# Creep-screened collection length of a whisker

A whisker on a compressed film draws atoms from the film around its root. If the film also creeps, distant material relieves its own stress by thickening the film and does not feed the whisker. The competition between diffusion and creep sets a length $L$. This page derives $L$, the stress field around one root, and the growth speed $v$ of the whisker.

## Premises and conventions

The film has thickness $h$ and lies on a rigid substrate. The distance from the whisker axis is $r$.

1. **Stress.** $p$ is the in-plane stress counted positive in compression. It is uniform through the thickness and equal in both in-plane directions.
2. **Constraint.** The substrate holds each patch of film at fixed area, so the total areal strain rate is zero everywhere.
3. **Supply.** Inserted material, for instance from a growing intermetallic, would expand the area of an unconstrained film at the constant relative rate $e > 0$ (unit 1/s).
4. **Creep.** Under $p$ the film shrinks in area at the relative rate $p/\eta$ and thickens at constant volume. The coefficient $\eta$ is defined by this areal rate and has the unit Pa s.
5. **Diffusion.** Atoms of volume $\Omega$ move along vertical grain boundaries. They leave or enter each boundary uniformly over its height. Apart from the whisker root, the top and bottom faces exchange no atoms with the boundaries.
6. **Root.** The root is a cylinder of radius $a$ through the whole film, with $p(a)=0$. All atoms that reach it enter a whisker of the same radius and the same atomic volume. Supply inside the cylinder is left out of $v$.
7. **Steady, isolated state.** $p$ does not change with time, $h$ is treated as constant, and the film extends to infinity around a single root.

## From boundary diffusion to a film flux

To first order in stress, inserting an atom at a boundary under normal compression $p$ takes the work $p\Omega$. Its chemical potential is therefore

$$\mu = \mu_0 + p\,\Omega .$$

With $1/\Omega$ atoms per volume in the boundary, the Nernst–Einstein relation gives the flux inside a boundary of diffusivity $D_{gb}$:

$$\mathbf j = -\frac{D_{gb}}{\Omega k_B T}\nabla\mu = -\frac{D_{gb}}{k_B T}\nabla p .$$

Take the boundaries as a square grid with spacing $d$ and boundary width $\delta$, where $\delta \ll d$. For a gradient along one grid direction, the boundaries parallel to it fill the fraction $\delta/d$ of the film's cross-section. The other set carries no current along the gradient. The same holds for the second grid direction, so the averaged flux has one coefficient for all in-plane directions:

$$\mathbf J = -\frac{D_{\rm eff}}{k_B T}\nabla p, \qquad D_{\rm eff} = \frac{\delta}{d}D_{gb}.$$

The film is treated from here on as a continuum with this averaged flux. $\mathbf J$ counts atoms per time and per area of film cross-section, so $\Omega\mathbf J$ is the corresponding volume flux.

## The balance equation

Consider a patch of area $A$. Diffusion removes the volume $Ah\,\Omega\nabla\cdot\mathbf J$ from it per unit time. This volume leaves as vertical layers of full height $h$, so the stress-free area of the patch shrinks at the rate $A\,\Omega\nabla\cdot\mathbf J$. The relative areal rate is $-\Omega\nabla\cdot\mathbf J$.

Supply contributes $+e$ and creep contributes $-p/\eta$. The elastic strain is constant because $p$ is steady, so its rate is zero. The constraint of zero total areal strain rate becomes

$$0 = e-\frac{p}{\eta}-\Omega\nabla\cdot\mathbf J
= e-\frac{p}{\eta}+\frac{D_{\rm eff}\Omega}{k_B T}\nabla^2p .$$

Far from the root the stress is uniform and the last term vanishes. The far stress is then

$$p_\infty=\eta e .$$

Multiplication of the balance by $\eta$ gives

$$L^2\nabla^2p=p-p_\infty,\qquad
\boxed{L=\sqrt{\frac{D_{\rm eff}\,\Omega\,\eta}{k_BT}}}.$$

The units confirm that $L$ is a length: $(\mathrm{m^2/s})(\mathrm{m^3})(\mathrm{Pa\,s})/\mathrm J=\mathrm{m^2}$. The supply rate $e$ sets the height of the stress field but does not enter $L$.

## Stress around the root

Let $u=p_\infty-p$ be the stress deficit. With circular symmetry it obeys

$$\frac{d^2u}{dr^2}+\frac1r\frac{du}{dr}=\frac{u}{L^2}.$$

This is the modified Bessel equation of order zero in the variable $r/L$. Its general solution is $u=A\,I_0(r/L)+B\,K_0(r/L)$, with constants $A$ and $B$.

The power series of $I_0$ has no negative coefficients, so $I_0$ grows without bound. A finite far stress requires $A=0$. The root condition $p(a)=0$ means $u(a)=p_\infty$, which fixes $B=p_\infty/K_0(a/L)$. Hence

$$p(r)=\eta e\left[1-\frac{K_0(r/L)}{K_0(a/L)}\right],\qquad r\ge a .$$

The integral

$$K_0(x)=\int_0^\infty \exp(-x\cosh t)\,dt$$

shows that $K_0$ is positive and decreases with $x$. The stress therefore rises steadily from zero at the root towards $\eta e$, and the atoms flow inward.

## Growth speed

The inward volume flux at the root is $(D_{\rm eff}\Omega/k_BT)\,p'(a)$. The definition of $L$ turns the prefactor into $L^2/\eta$. With $K_0'(x)=-K_1(x)$, the stress gradient is

$$p'(a)=\frac{\eta e}{L}\,\frac{K_1(a/L)}{K_0(a/L)} .$$

The flux crosses the cylinder wall of area $2\pi ah$, so the volume flow into the whisker is

$$Q=2\pi a h\,\frac{L^2}{\eta}\,p'(a)
=2\pi a h e L\,\frac{K_1(a/L)}{K_0(a/L)} .$$

The whisker has the cross-section $\pi a^2$ and lengthens at $v=Q/(\pi a^2)$:

$$\boxed{v=2he\,\frac{L}{a}\,\frac{K_1(a/L)}{K_0(a/L)}} .$$

If the cylinder below the whisker were supplied at the same rate $e$ and passed all of that material upward, it would add $\pi a^2he$ to $Q$ and thus $he$ to $v$.

## Where the material comes from

A patch at distance $r$ receives material at the rate $e$ and uses the part $p/\eta$ for its own thickening. The remainder goes to the whisker:

$$e-\frac{p(r)}{\eta}=e\,\frac{K_0(r/L)}{K_0(a/L)} .$$

Since $\frac{d}{dx}[xK_1(x)]=-xK_0(x)$, the contribution of the ring between $a$ and $R$ is

$$Q(R)=2\pi h\int_a^R \left(e-\frac p\eta\right) r\,dr
=\frac{2\pi heL}{K_0(a/L)}\left[aK_1(a/L)-RK_1(R/L)\right].$$

For $R\to\infty$ the last term vanishes and $Q(R)$ becomes the flow $Q$ found at the root. The share collected within $R$ is

$$f(R)=1-\frac{R\,K_1(R/L)}{a\,K_1(a/L)} .$$

So $L$ is a decay length and not the edge of a sharply bounded catchment. An equivalent sharp catchment, in which every patch gives its whole supply to the whisker, has an outer radius $R_c$ defined by $Q=\pi he(R_c^2-a^2)$. This gives

$$R_c=\sqrt{a^2+2aL\,\frac{K_1(a/L)}{K_0(a/L)}} .$$

## How creep changes the speed

**Small root, $a\ll L$.** For small $x$, $K_1(x)$ approaches $1/x$ and $K_0(x)$ approaches $\ln(2/x)-\gamma$, where $\gamma$ is Euler's constant. Then

$$v\simeq\frac{2heL^2}{a^2[\ln(2L/a)-\gamma]}
=\frac{2hD_{\rm eff}\Omega\,p_\infty}{k_BT\,a^2[\ln(2L/a)-\gamma]} .$$

At a given far stress, $\eta$ enters this limit through the logarithm. At a given supply rate, it also sets the far stress $p_\infty=\eta e$. As $\eta\to\infty$ the far stress diverges, so this infinite film has no steady state of finite far stress without creep.

**Large root, $a\gg L$.** Here $K_1/K_0\to1$ and $v\simeq2heL/a$. A rim of area $2\pi aL$ that gives its whole supply to the whisker yields this speed, since $2\pi aL\,he/(\pi a^2)=2heL/a$.

**Between the limits.** At fixed $h$, $e$, $a$, $T$ and $D_{\rm eff}$, a larger $\eta$ means faster growth. To prove it, set $x=a/L$ and $\rho=K_1(x)/K_0(x)$, so that $v=2he\,\rho/x$. The derivatives $K_0'=-K_1$ and $K_1'=-K_0-K_1/x$ give

$$\frac{d}{dx}\ln\frac{\rho}{x}=\rho-\frac1\rho-\frac2x
=\frac{1}{\rho}\left(\rho^2-1-\frac{2\rho}{x}\right).$$

The sign follows from the representation

$$K_n(x)=\int_0^\infty \exp(-x\cosh t)\cosh(nt)\,dt .$$

The Cauchy–Schwarz inequality, with $\cosh^2t=(1+\cosh2t)/2$, gives $K_1^2\le K_0(K_0+K_2)/2$. Since $K_0<K_2$, this is less than $K_0K_2$. The recurrence $K_2=K_0+2K_1/x$ then yields $\rho^2<1+2\rho/x$. The derivative is negative, so $v$ falls as $x$ grows. A larger $\eta$ raises $L$ and lowers $x$, and therefore raises $v$.

## Numerical illustration: a model tin–bismuth finish

Take a model finish of the tin–bismuth kind at 25 °C, which is 298.15 K. "Intermediate relaxation" means here that $L$ lies between the root radius $a$ and the distance $S$ to the next root. The material parameters are assumed, so the results belong to the model.

| Quantity | Value | Status |
|---|---|---|
| film thickness $h$ | 5 µm | given |
| root radius $a$ | 2 µm | given |
| distance to next root $S$ | 200 µm | given |
| atomic volume $\Omega$ | 0.027 nm³ | assumed |
| boundary diffusivity $D_{gb}$ | 5 × 10⁻¹⁵ m²/s | assumed |
| boundary width $\delta$ | 0.5 nm | assumed |
| boundary spacing $d$ | 0.5 µm | assumed |
| creep coefficient $\eta$ | 2 × 10¹⁶ Pa s | assumed |
| supply rate $e$ | 5 × 10⁻¹⁰ 1/s | assumed |

**Step 1: diffusion and length.** The grid gives $D_{\rm eff}=$ 5.00 × 10⁻¹⁸ m²/s. The collection length is $L=$ 25.6 µm, which satisfies $a<L<S$.

**Step 2: stress.** The far compression is $\eta e=$ 10 MPa. At the distance $S$, the deficit caused by this root is the fraction 6.7 × 10⁻⁵ of the far stress.

**Step 3: speed.** With $a/L=$ 0.0781, the Bessel ratio $K_1/K_0$ is 4.75. The whisker grows at $v=$ 3.04 × 10⁻⁴ nm/s.

In a time of 10⁷ s it lengthens by 3.04 µm. The creeping film far from the root thickens by 0.500 percent in the same time. Supply inside the root cylinder, if it were all passed upward, would raise $v$ by 0.82 percent.

**Step 4: catchment.** The share of the flow collected within $r=L$ is 39.2 percent. Nine tenths of the flow comes from within 82.6 µm of the axis, or 3.23 times $L$. The equivalent sharp catchment has the radius $R_c=$ 22.1 µm.

**Step 5: stronger creep.** Reduce $\eta$ to one quarter and keep all other inputs. The collection length halves to 12.8 µm, and the far stress falls to 2.50 MPa. The growth speed becomes 9.98 × 10⁻⁵ nm/s, which is 0.328 times its former value.

The compression $p(r)$ around the root is plotted for $\eta=$ 2 × 10¹⁶ Pa s and for one quarter of this value, with $a=$ 2 µm, $e=$ 5 × 10⁻¹⁰ 1/s, $T=$ 298.15 K and $D_{\rm eff}=$ 5.00 × 10⁻¹⁸ m²/s held fixed. Both curves rise from zero at the root and approach their far stress gradually, with no sharp edge at $r=L$. With stronger creep the stress levels off closer to the root and at a lower value.

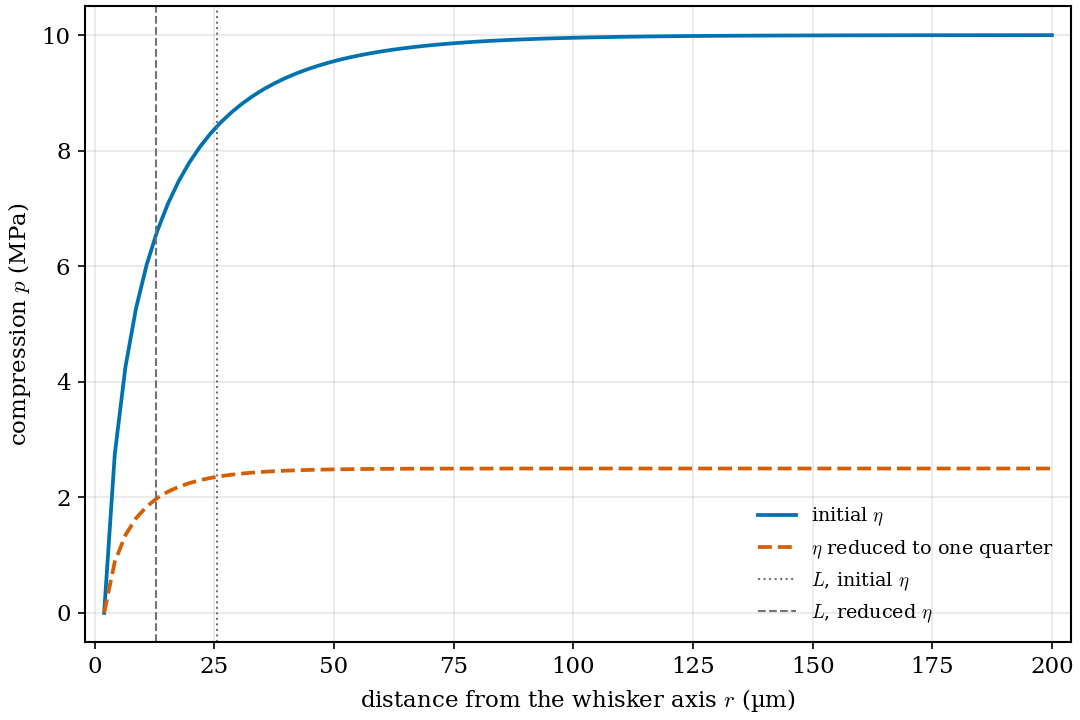

